\section*{Question}

\textbf{Why do paramagnons suppress $s$-wave pairing, and where does the factor $1/3$ for triplet pairing come from?}

I am setting up a paramagnon model, with ZrZn$_2$ in mind as the application. For a metal with Stoner parameter $I<1$ I would like to derive the coupling constant $\lambda_{\rm sf}$, and to see why it enters the $s$-wave transition temperature twice, once added to $1+\lambda$ and once subtracted from $\lambda-\mu^*$. The same fluctuations are supposed to bind $p$-wave triplet pairs, but with a coupling of at most one third of $\lambda_{\rm sf}$. Why one third, and what becomes of that limit for Ising fluctuations? A numerical example for a model metal would help.

\section*{Answer}

The mass renormalisation, the singlet repulsion and the triplet attraction come from one interaction. They differ by a spin factor, which for isotropic fluctuations is $3$, $-3$ and $+1$ respectively, and by an angular average.

\subsection*{1. Premises and conventions}

Set $\hbar=k_B=1$. The Pauli matrices are $\sigma^a$ with $a=x,y,z$, the fermionic Matsubara frequencies are $\omega_n=(2n+1)\pi T$, and a positive pairing coupling means attraction. The results hold under the following premises.

\begin{enumerate}
\item The metal is clean and paramagnetic. It has one parabolic band in three dimensions, with Fermi wave number $k_F$ and density of states $N_0$ per spin and unit volume. A contact repulsion $U$ defines the Stoner parameter $I=N_0U$, with $0<I<1$. The spin response is treated in the random-phase approximation.
\item Electrons interact by single exchange of a phonon or a spin fluctuation, without vertex corrections. The scattered momenta lie on the Fermi surface, the density of states is constant, and the self-energy does not depend on $|\mathbf k|$. These are the conditions under which the Eliashberg equations are used.
\item The phonon kernel $\lambda(\nu)$ is independent of angle and has the static value $\lambda$. The remaining Coulomb interaction is an angle-independent pseudopotential $\mu^*$, with $0\le\mu^*<\lambda$, which enters the gap equation and leaves the mass unchanged.
\item The exchange kernels are even and continuous in the transferred Matsubara frequency $\nu$ and vanish as $|\nu|\to\infty$. The gap is even in frequency.
\item The gap equation is solved in a square-well model with one cutoff $\omega_c\gg T$, to which $\mu^*$ is also referred. When both frequencies are below $\omega_c$ in magnitude, the kernels take their static values and the renormalisation factor takes its value at the lowest frequency. Otherwise the pairing kernel is zero.
\end{enumerate}

\subsection*{2. The paramagnon interaction}

Let $\rho$ be the electron density and $\mathbf m$ the spin density, with $m_z=\rho_\uparrow-\rho_\downarrow$. In mean field an up-spin electron has the potential energy $U\rho_\downarrow=U(\rho-m_z)/2$, and a down-spin electron has $U(\rho+m_z)/2$. By rotational invariance the spin-dependent part is $-\tfrac12U\,\mathbf m\cdot\boldsymbol\sigma$.

Now add a static perturbation $-\mathbf h\cdot\boldsymbol\sigma$ of wave number $q$. Each spin species responds to the total field with the free susceptibility $\chi_0(q)$, so
\begin{equation}
\mathbf m=2\chi_0\left(\mathbf h+\tfrac12U\mathbf m\right)
\quad\Longrightarrow\quad
\mathbf m=2\chi\,\mathbf h,\qquad
\chi=\frac{\chi_0}{1-U\chi_0}.
\label{eq:rpa}
\end{equation}
Through the same mean-field term, electron 1 acts on the medium as a field $\mathbf h=\tfrac12U\boldsymbol\sigma_1$. By \eqref{eq:rpa} it induces $\mathbf m=U\chi\,\boldsymbol\sigma_1$, and electron 2 has the energy $-\tfrac12U\,\mathbf m\cdot\boldsymbol\sigma_2$ in that polarisation. The induced interaction is therefore
\begin{equation}
V(q)=-\tfrac12U^2\chi(q)\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .
\label{eq:V}
\end{equation}

For the parabolic band $\chi_0$ is the Lindhard function. With $y=q/k_F$,
\begin{equation}
\frac{\chi_0}{N_0}=\frac12+\frac{4-y^2}{8y}\ln\left|\frac{2+y}{2-y}\right|
=1-\frac{y^2}{12}+O(y^4).
\end{equation}
As a further premise, adopt the small-$q$ form of $\chi$: keep the $y^2$ term in the denominator of \eqref{eq:rpa}, put $\chi_0=N_0$ in the numerator, and set $\chi=0$ beyond a cutoff $q_c=p\,k_F$ with $0<p\le2$. For $y\le p$ this gives
\begin{equation}
\chi(y)=\frac{N_0}{1-I+Iy^2/12}=\frac{12N_0}{I}\,\frac{1}{\kappa^2+y^2},
\qquad \kappa^2=\frac{12(1-I)}{I}.
\label{eq:chi}
\end{equation}
The peak at $y=0$ has the width $\kappa$, which tends to zero at the ferromagnetic instability $I=1$.

\subsection*{3. The equations at the transition}

Two points on the Fermi sphere separated by the angle $\theta$ differ in wave vector by $y=2\sin(\theta/2)$. Hence $\cos\theta=1-y^2/2$, and the Fermi-surface average is
\begin{equation}
\langle\,\cdots\rangle=\frac12\int_0^\pi\sin\theta\,d\theta\,(\cdots)
=\frac12\int_0^2y\,dy\,(\cdots).
\label{eq:avg}
\end{equation}
Define the dimensionless kernel of one Cartesian spin component,
\begin{equation}
C(\theta,\nu)=\tfrac12N_0U^2\chi(q,i\nu),
\end{equation}
whose static value follows from \eqref{eq:chi}.

According to \eqref{eq:V}, each component acts like a phonon with the matrix $\sigma^a$ in place of the unit matrix at each vertex. In the normal self-energy both vertices lie on the same electron line, which gives the factor $\sum_a\sigma^a\sigma^a=3$. In the pairing kernel they lie on different lines, which gives $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$. The linearised Eliashberg equations are then
\begin{equation}
Z_n=1+\frac{\pi T}{\omega_n}\sum_{n'}\operatorname{sgn}(\omega_{n'})\,\Lambda(\nu),
\qquad \Lambda(\nu)=\lambda(\nu)+3\langle C(\theta,\nu)\rangle,
\label{eq:Z}
\end{equation}
\begin{equation}
Z_n\Delta_n(\hat{\mathbf k})=\pi T\sum_{n'}\frac{1}{|\omega_{n'}|}
\Big\langle\big[\lambda(\nu)-\mu^*+C(\theta,\nu)\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\big]
\Delta_{n'}(\hat{\mathbf k}')\Big\rangle .
\label{eq:gap}
\end{equation}
Here $\nu=\omega_n-\omega_{n'}$, the average runs over $\hat{\mathbf k}'$, and $\Delta$ is a vector in the four-dimensional spin space of the pair. The sum in \eqref{eq:gap} is cut off at $\omega_c$.

\subsection*{4. The mass renormalisation}

Take $n\ge0$ in \eqref{eq:Z} and write $\nu=2\pi Tj$ with $j=n-n'$. Terms with $j\le n$ carry a plus sign and terms with $j\ge n+1$ a minus sign. Because $\Lambda$ is even and vanishes at large frequency, the terms with $j\le-(n+1)$ cancel those with $j\ge n+1$, leaving
\begin{equation}
Z_n=1+\frac{1}{2n+1}\sum_{j=-n}^{n}\Lambda(2\pi Tj).
\end{equation}
At the lowest frequency, therefore,
\begin{equation}
Z\equiv Z_0=1+\lambda+\lambda_{\rm sf},\qquad
\lambda_{\rm sf}=3\langle C(\theta,0)\rangle .
\label{eq:Z0}
\end{equation}
Since the self-energy does not depend on $|\mathbf k|$, this low-frequency value is the ratio of the effective mass to the band mass.

Introduce the Legendre moments of the static kernel. With \eqref{eq:chi} and \eqref{eq:avg},
\begin{equation}
c_l\equiv\langle C(\theta,0)P_l(\cos\theta)\rangle
=3I\int_0^p\frac{y\,P_l(1-y^2/2)}{\kappa^2+y^2}\,dy .
\label{eq:cl}
\end{equation}
For $l=0$ the substitution $x=y^2$ gives
\begin{equation}
c_0=\frac{3I}{2}\int_0^{p^2}\frac{dx}{\kappa^2+x}=\frac{3I}{2}L,
\qquad L=\ln\left(1+\frac{p^2}{\kappa^2}\right).
\end{equation}
Inserting $\kappa^2$ in $\lambda_{\rm sf}=3c_0$ yields the paramagnon coupling,
\begin{equation}
\boxed{\;\lambda_{\rm sf}=\frac92\,I\,\ln\left[1+\frac{p^2I}{12(1-I)}\right].\;}
\label{eq:lsf}
\end{equation}
Both $I$ and the logarithm increase with $I$. Thus $\lambda_{\rm sf}$ rises monotonically from zero at $I=0$ and diverges logarithmically as $I\to1$.

\subsection*{5. Spin and angular factors of a pair}

The singlet $|s\rangle$ has zero total spin, so $(\sigma_1^b+\sigma_2^b)|s\rangle=0$. Multiplying by $\sigma_1^b$ gives, for each $b$ and without summation,
\begin{equation}
\sigma_1^b\sigma_2^b\,|s\rangle=-|s\rangle .
\label{eq:singlet}
\end{equation}
The three states $|t_a\rangle=\sigma_1^a|s\rangle$ are symmetric under exchange of the spins, because exchange turns them into $-\sigma_2^a|s\rangle=\sigma_1^a|s\rangle$. They form a basis of the triplet, and $a$ is called the direction of the $\mathbf d$ vector. The matrix $\sigma_1^a$ commutes with $\sigma_1^b\sigma_2^b$ for $b=a$ and anticommutes with it for $b\ne a$, so \eqref{eq:singlet} implies
\begin{equation}
\sigma_1^b\sigma_2^b\,|t_a\rangle=
\begin{cases}-|t_a\rangle,& b=a,\\ +|t_a\rangle,& b\ne a.\end{cases}
\label{eq:triplet}
\end{equation}
Summing over $b$, the operator $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ equals $-3$ on the singlet and $1+1-1=+1$ on each triplet.

The kernel in \eqref{eq:gap} depends on the two directions through $\theta$ alone. By the addition theorem, each spherical harmonic of degree $l$ is an eigenfunction of the angular average, and $C(\theta,0)$ is replaced by its eigenvalue $c_l$. The constant $\lambda-\mu^*$ contributes for $l=0$ and averages to zero for $l\ge1$. For a gap even in frequency, the Pauli principle assigns even $l$ to the singlet and odd $l$ to the triplet. The $s$-wave and $p$-wave couplings are consequently
\begin{equation}
g_s=\lambda-\mu^*-3c_0=\lambda-\lambda_{\rm sf}-\mu^*,
\qquad g_p=c_1\equiv\lambda_p .
\label{eq:g}
\end{equation}

\subsection*{6. The transition temperature and $s$-wave suppression}

In the square-well model $\Delta_n$ is constant below the cutoff. Let $N_c$ be the number of positive Matsubara frequencies below $\omega_c$, and treat it as the continuous variable $N_c=\omega_c/(2\pi T)$. For a channel with coupling $g$, equation \eqref{eq:gap} becomes
\begin{equation}
Z=g\sum_{n=0}^{N_c-1}\frac{2}{2n+1}
=g\left[\psi\!\left(N_c+\tfrac12\right)-\psi\!\left(\tfrac12\right)\right],
\label{eq:digamma}
\end{equation}
where $\psi$ is the digamma function. Both $Z$ and the sum are positive, so there is no solution for $g\le0$. For $N_c\gg1$, use $\psi(N_c+\tfrac12)\simeq\ln N_c$ and $\psi(\tfrac12)=-\gamma-\ln4$, with Euler's constant $\gamma$. The bracket becomes $\ln[2e^\gamma\omega_c/(\pi T)]$, and for $g>0$
\begin{equation}
T_c=\frac{2e^\gamma}{\pi}\,\omega_c\,e^{-E},\qquad E=\frac{Z}{g}.
\label{eq:Tc}
\end{equation}
With \eqref{eq:Z0} and \eqref{eq:g}, the $s$-wave transition temperature is
\begin{equation}
\boxed{\;T_s=\frac{2e^\gamma}{\pi}\,\omega_c
\exp\left[-\frac{1+\lambda+\lambda_{\rm sf}}{\lambda-\lambda_{\rm sf}-\mu^*}\right].\;}
\label{eq:Ts}
\end{equation}
The same number $\lambda_{\rm sf}$ appears twice because the self-energy and the $s$-wave kernel both contain the moment $c_0$, with the spin factors $+3$ and $-3$. The exponent $E_s=Z/g_s$ obeys
\begin{equation}
\frac{\partial E_s}{\partial\lambda_{\rm sf}}=\frac{1+2\lambda-\mu^*}{g_s^2}>0,
\end{equation}
so $T_s$ falls as the paramagnon coupling grows. It vanishes when $\lambda_{\rm sf}=\lambda-\mu^*$. Since \eqref{eq:lsf} runs monotonically from zero to infinity, this condition has a single root $I_c<1$. At fixed $\lambda$, $\mu^*$ and $p$, $s$-wave superconductivity is lost before the ferromagnetic instability is reached.

\subsection*{7. The one-third rule}

From $\lambda_p=c_1$ and $\lambda_{\rm sf}=3c_0$,
\begin{equation}
\frac{\lambda_p}{\lambda_{\rm sf}}=\frac r3,\qquad
r=\frac{c_1}{c_0}=\frac{\langle C(\theta,0)\cos\theta\rangle}{\langle C(\theta,0)\rangle}.
\label{eq:r}
\end{equation}
The static susceptibility is non-negative, so $r$ is the mean of $\cos\theta$ with a non-negative weight. Because $\cos\theta<1$ for $\theta>0$, any integrable weight of this kind gives $r<1$, and
\begin{equation}
\boxed{\;\lambda_p<\tfrac13\lambda_{\rm sf}.\;}
\label{eq:third}
\end{equation}
This argument does not use the particular shape \eqref{eq:chi}. It extends to every odd $l$, because $P_l(\cos\theta)\le1$. The factor $1/3$ is the count in \eqref{eq:triplet}: all three spin components add to the mass, whereas in the triplet channel two attract and one repels.

For the shape \eqref{eq:chi} the $p$-wave channel is attractive. As a function of $t=\cos\theta$, the static kernel $C(t)$ is non-decreasing and not constant, so $c_1=\tfrac12\int_0^1t\,[C(t)-C(-t)]\,dt>0$. To evaluate it, put $x=y^2$ in \eqref{eq:cl} and write $1-x/2=(1+\kappa^2/2)-(\kappa^2+x)/2$:
\begin{equation}
\lambda_p=\frac{3I}{2}\left[\left(1+\frac{\kappa^2}{2}\right)L-\frac{p^2}{2}\right],
\qquad r=1+\frac{\kappa^2}{2}-\frac{p^2}{2L}.
\label{eq:lp}
\end{equation}
As $I\to1$ at fixed $p$, we have $\kappa\to0$, $L\to\infty$ and $\kappa^2L\to0$. Then $r\to1$, so the ratio $\lambda_p/\lambda_{\rm sf}$ approaches $1/3$, while the difference stays finite:
\begin{equation}
\frac{\lambda_{\rm sf}}{3}-\lambda_p=\frac{3I}{4}\left(p^2-\kappa^2L\right)\longrightarrow\frac{3p^2}{4}.
\end{equation}
The triplet transition temperature $T_p$ follows from \eqref{eq:Tc} with the exponent
\begin{equation}
E_p=\frac{1+\lambda+\lambda_{\rm sf}}{\lambda_p}
=\frac3r\left(1+\frac{1+\lambda}{\lambda_{\rm sf}}\right)>3 .
\label{eq:Ep}
\end{equation}
However strong the isotropic fluctuations become, this exponent stays above $3$. The two channels share $Z$ and $\omega_c$, so the $p$ wave has the higher transition temperature when $\lambda_p>g_s$.

\subsection*{8. Anisotropic fluctuations}

Assume now that the three spin components keep the same dependence on $q$ and $\nu$ but carry weights $w_b\ge0$, with $W=w_x+w_y+w_z>0$, and that the band remains spin-degenerate. In \eqref{eq:V} this means
\begin{equation}
\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\;\longrightarrow\;\sum_bw_b\,\sigma_1^b\sigma_2^b .
\end{equation}
The self-energy factor becomes $\sum_bw_b\sigma^b\sigma^b=W$, so $\lambda_{\rm sf}=Wc_0$. By \eqref{eq:singlet} the singlet factor is $-W$, and \eqref{eq:Ts} keeps its form. By \eqref{eq:triplet} the factor for $|t_a\rangle$ is $W-2w_a$. Since $c_1>0$, the strongest $p$-wave coupling belongs to $\mathbf d$ along an axis of smallest weight, and
\begin{equation}
\boxed{\;\frac{\lambda_p}{\lambda_{\rm sf}}=f\,r<f,\qquad f=1-\frac{2w_{\min}}{W}.\;}
\label{eq:aniso}
\end{equation}
From $0\le w_{\min}\le W/3$ it follows that $1/3\le f\le1$. The lower value requires equal weights, and the upper value requires that at least one component be absent.

Ising fluctuations, $(w_x,w_y,w_z)=(0,0,1)$, therefore have $f=1$, with $\mathbf d$ in the $xy$ plane. Easy-plane fluctuations, $(1,1,0)$, also have $f=1$, with $\mathbf d$ along $z$. In both cases every component that adds to the mass also attracts, and $\lambda_p/\lambda_{\rm sf}=r$ tends to $1$ as $I\to1$. The exponents for these weights are
\begin{equation}
E_{\rm Ising}=\frac{1+\lambda+c_0}{c_1},\qquad
E_{\rm plane}=\frac{1+\lambda+2c_0}{2c_1}.
\label{eq:Eaniso}
\end{equation}
Comparison with \eqref{eq:Ep} gives $E_p-E_{\rm Ising}=2/r$. At fixed $I$, $p$ and $\omega_c$, removing two of the three components thus raises the triplet transition temperature by the factor $e^{2/r}>e^2$.

\subsection*{9. Numerical illustration}

For your ZrZn$_2$ problem, take a model metal on the paramagnetic side of a ferromagnetic instability. Assume $p=1$, $\lambda=0.5$, $\mu^*=0.1$ and $\omega_c=100$~K, all independent of $I$, and the four assumed values of $I$ in the table. The results belong to this model and are not properties of the compound. For isotropic fluctuations, equations \eqref{eq:lsf}, \eqref{eq:Ts}, \eqref{eq:lp} and \eqref{eq:Ep} give the following, where ``none'' means $g_s<0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$I$ & $\lambda_{\rm sf}$ & $\lambda_p$ & $\lambda_p/\lambda_{\rm sf}$ & $E_s$ & $E_p$\\
\hline
$0.3$ & $0.0474$ & $0.0119$ & $0.250$ & $4.39$ & $130$\\
$0.5$ & $0.180$ & $0.0452$ & $0.251$ & $7.64$ & $37.2$\\
$0.8$ & $1.04$ & $0.263$ & $0.254$ & none & $9.64$\\
$0.99$ & $9.91$ & $2.76$ & $0.279$ & none & $4.13$\\
\hline
\end{tabular}
\end{center}

Without paramagnons the model has $T_s=2.67$~K. This is the highest temperature quoted here, so it has the smallest $N_c$, namely $6.0$; solving \eqref{eq:digamma} without the logarithmic form changes it by less than one per cent. Paramagnons lower $T_s$ to $1.41$~K at $I=0.3$ and to $0.0545$~K at $I=0.5$, and they remove the $s$-wave solution at $I_c=0.641$.

The ratio $\lambda_p/\lambda_{\rm sf}$ stays below $1/3$ in every row. The triplet transition lies at $T_p=0.00738$~K for $I=0.8$ and at $1.82$~K for $I=0.99$.

At $I=0.8$, Ising or easy-plane weights raise the ratio from $0.254$ to $r=0.762$. By \eqref{eq:Eaniso} the triplet transition then moves to $0.102$~K for Ising fluctuations, a gain by the factor $e^{2/r}=13.8$, and to $1.76$~K for easy-plane fluctuations.

Which channel wins as the metal approaches the ferromagnetic instability? The figure shows the renormalised coupling $1/E=g/Z$, with which $T_c$ rises, against $I$ for $p=1$, $\lambda=0.5$ and $\mu^*=0.1$: for isotropic fluctuations the $s$-wave curve falls to zero at $I_c=0.641$ (and is drawn as zero beyond), and the $p$ wave overtakes it shortly before, where both are weak. The isotropic $p$-wave curve stays below the bound $1/3$ set by \eqref{eq:Ep}, whereas the Ising and easy-plane curves lie above it at every $I$ and exceed that bound close to the instability.

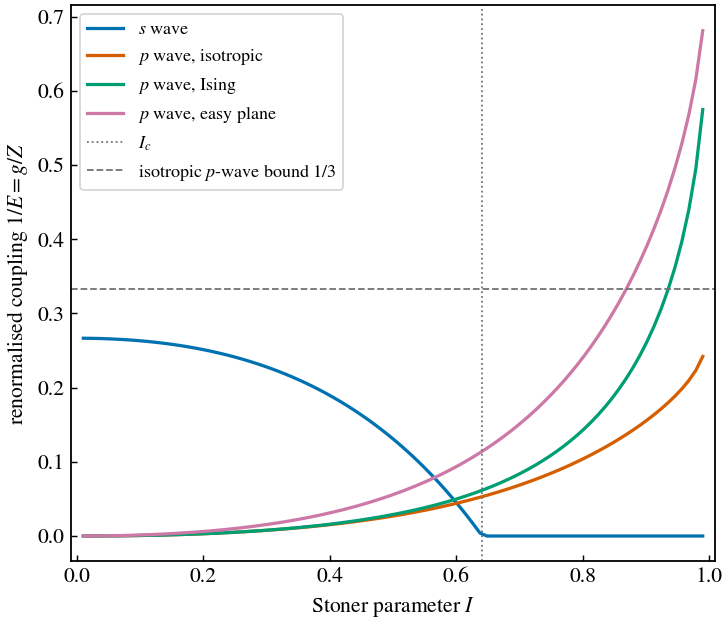

